**Illuminated end-wall depth in angled-beam slot elongation**

STUDENT: We want to lengthen a slot by tilting a beam along it, so that the beam strikes one end wall. My instinct is that more tilt means more of the wall gets hit. Why would I need a formula for that?

LECTURER: Because the depth reached on the wall does not grow with tilt, and the geometry shows it. Let me state the premises first.

1. The mask has a flat top and uniform thickness h. The slot is an empty rectangular box cut through the full thickness, with vertical walls, length L and constant width.
2. The beam is parallel. Its particles travel in straight lines, and nothing above the mask blocks them.
3. The beam is tilted by an angle A from the wafer normal, with 0 < A < π/2. The tilt lies along the slot, with no component across its width.
4. "Hit" means struck directly by an incoming particle. Reflected and scattered particles are not counted.

For coordinates, x runs along the slot from the near end wall at x = 0 to the far end wall at x = L. The depth z runs downward from the mask top at z = 0 to the slot floor at z = h. The beam moves toward larger x as it descends. A ray that just touches an edge counts as passing, so limiting points belong to the lit region.

STUDENT: The slot has three dimensions. You've dropped the width.

LECTURER: Premise 3 permits that. A particle has no velocity across the slot, so it keeps its position in that direction. If it enters between the side walls, it stays between them. Every lengthwise slice therefore has the same two-dimensional problem.

Now take a ray that enters the opening at x = s, where 0 ≤ s ≤ L. The tilt is measured from the normal, so a descent of z comes with a sideways travel of z tan A:

x(z) = s + z tan A.

Setting x(z) = L gives the depth at which this ray meets the plane of the far wall:

z = (L − s)/tan A.

If this depth is at most h, the ray strikes the wall there. If it is greater than h, the ray reaches the floor first.

STUDENT: So the ray entering farthest from the far wall goes deepest. That's s = 0, and it gives L/tan A. But you've found where some rays land. How do I know there are no dark gaps in between, or lit points further down?

LECTURER: Trace backward from the wall. Pick a wall point at depth z, with 0 ≤ z ≤ h. The ray arriving there must have crossed the mask top at

s = L − z tan A.

There are two cases.

If z tan A ≤ L, then 0 ≤ s ≤ L. The ray came through the opening, and between the opening and the wall its x stays between s and L, inside the empty slot. The point is hit.

If z tan A > L, then s < 0. The ray would have had to cross the mask top on the solid side of the near edge and pass through mask material. The point is in shadow.

So a wall point is hit if and only if z ≤ L/tan A. Since the wall itself ends at z = h, the lit region is one unbroken strip from the top down to

d = min(h, L/tan A).

STUDENT: Then my instinct was backward. Increasing A increases tan A, which makes L/tan A smaller.

LECTURER: Yes. While L/tan A is greater than h, the lit depth stays at h. Once it is less than h, more tilt raises the shadow boundary and leaves more of the lower wall dark.

STUDENT: And the condition for hitting the whole wall?

LECTURER: The whole wall is lit when d = h, which means L/tan A ≥ h. Both tan A and h are positive, so multiplying by tan A and dividing by h keeps the direction of the inequality:

tan A ≤ L/h.

Each step can be reversed, so within 0 < A < π/2 the condition is both necessary and sufficient. The largest tilt that lights the full wall is

A_c = arctan(L/h).

STUDENT: Here's my objection. Let A go to zero. Your condition is satisfied and your formula says d = h. But a vertical beam runs parallel to the wall and doesn't hit it at all.

LECTURER: That is why premise 3 excludes A = 0. The formula tells you which part of the wall is reached, and the arrival rate is a separate quantity. Let J be the number of particles per unit time crossing a unit area perpendicular to the beam. The mask top is inclined to that area by A, so a strip of the opening of length ds receives J cos A ds per unit slot width.

From z = (L − s)/tan A, that strip projects onto a wall strip of height dz = ds/tan A, taking both lengths as positive. The rate per unit wall area is therefore

J cos A ds / dz = J cos A tan A = J sin A.

This tends to zero as A tends to zero. For any positive tilt up to A_c the whole wall is hit, but a smaller tilt delivers particles to it more slowly.

STUDENT: Can we check that by counting particles? If the wall gets J sin A on every lit patch, the total should match what came in.

LECTURER: It does. The opening admits J cos A · L per unit width.

Suppose first that tan A ≤ L/h. The wall receives J h sin A. Rays entering at s < L − h tan A reach the floor, so the floor receives J cos A (L − h tan A). Adding the two,

J h sin A + J cos A · L − J h sin A = J cos A · L.

Now suppose tan A > L/h. Every ray meets the far wall before the floor. The lit height is L/tan A, so the wall receives

J sin A · L/tan A = J cos A · L,

which is the whole admitted beam. The count closes in both cases.

STUDENT: What if the tilt on my worksheet is measured from the wafer surface instead?

LECTURER: Call that angle B. Then A = π/2 − B and tan A = 1/tan B. The lit depth becomes min(h, L tan B), and the full-wall condition becomes tan B ≥ h/L. The inequality changes direction because a larger B means a beam closer to the normal.

STUDENT: One more complaint. The purpose is elongation, so the far wall moves. Doesn't L change as soon as the process starts?

LECTURER: It does, so we need a premise about removal. Assume that a wall patch recedes at a speed set by its direct arrival rate and its angle of incidence, with zero speed where nothing arrives. Assume also that h stays fixed.

If the whole far wall is lit at the start, every depth has the same arrival rate, J sin A, and the same angle of incidence. The wall recedes evenly and stays vertical. The near wall stays in place, because every ray moves away from it. After a recession e the slot has length L + e, and

tan A ≤ L/h < (L + e)/h.

The wall therefore remains fully lit as the slot grows.

STUDENT: And if it starts partly dark?

LECTURER: Then the lit upper part recedes while the shadowed lower part initially stays put. The wall stops being a single vertical plane, which breaks premise 1. In that case d describes the starting shape, and the later shape needs its own ray tracing.

STUDENT: Let me try our case: a 30 nm slot in a 40 nm carbon mask, with the beam at 30° from the normal. The mask is thicker than the slot is long, so I'd expect the bottom of the wall to be in shadow.

LECTURER: Comparing h with L alone leaves out the tilt. Calculate the depth at which the limiting ray, the one through the near top edge, would meet the plane of the far wall:

L/tan A = 52.0 nm.

This exceeds the mask thickness, so

d = min(h, L/tan A) = 40 nm.

The whole end wall is directly hit. The angle test agrees: the largest tilt that lights the full wall is A_c = arctan(L/h) = 36.9°, and the beam's tilt is smaller.

The lit depth stays level up to A_c and then falls as the tilt increases further. The plot shows d against A for this slot, with L fixed at 30 nm and h at 40 nm. Your tilt of 30° lies on the level part, where the whole wall is lit.

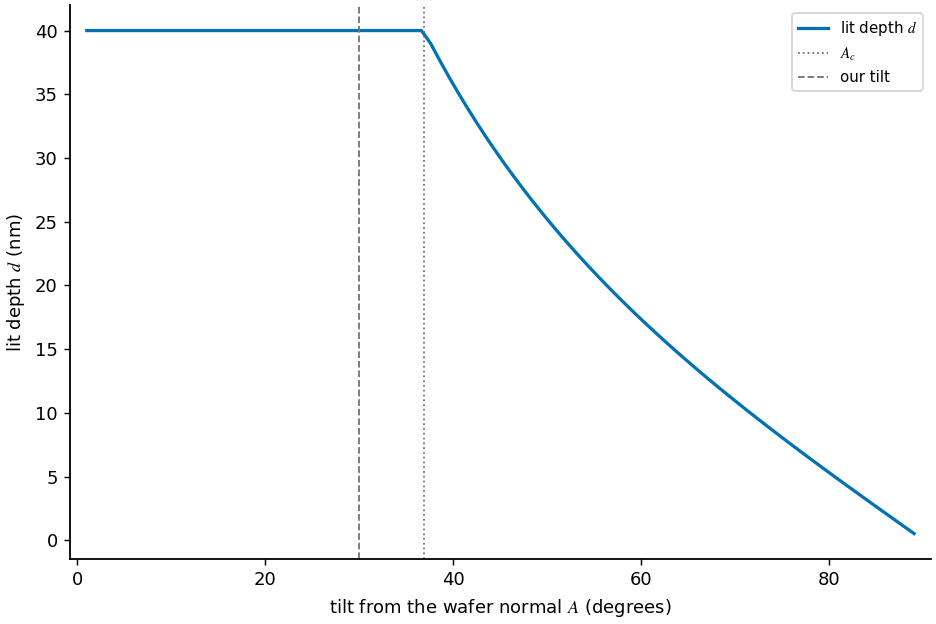

STUDENT: Then which ray reaches the bottom corner of the wall?

LECTURER: The one that enters at s = L − h tan A = 6.91 nm from the near edge. Rays entering closer to the near edge land on the floor. The rest strike the far wall, and they make up a fraction h tan A/L = 0.770 of the beam admitted by the opening. For this slot, the full 40 nm of wall height is lit.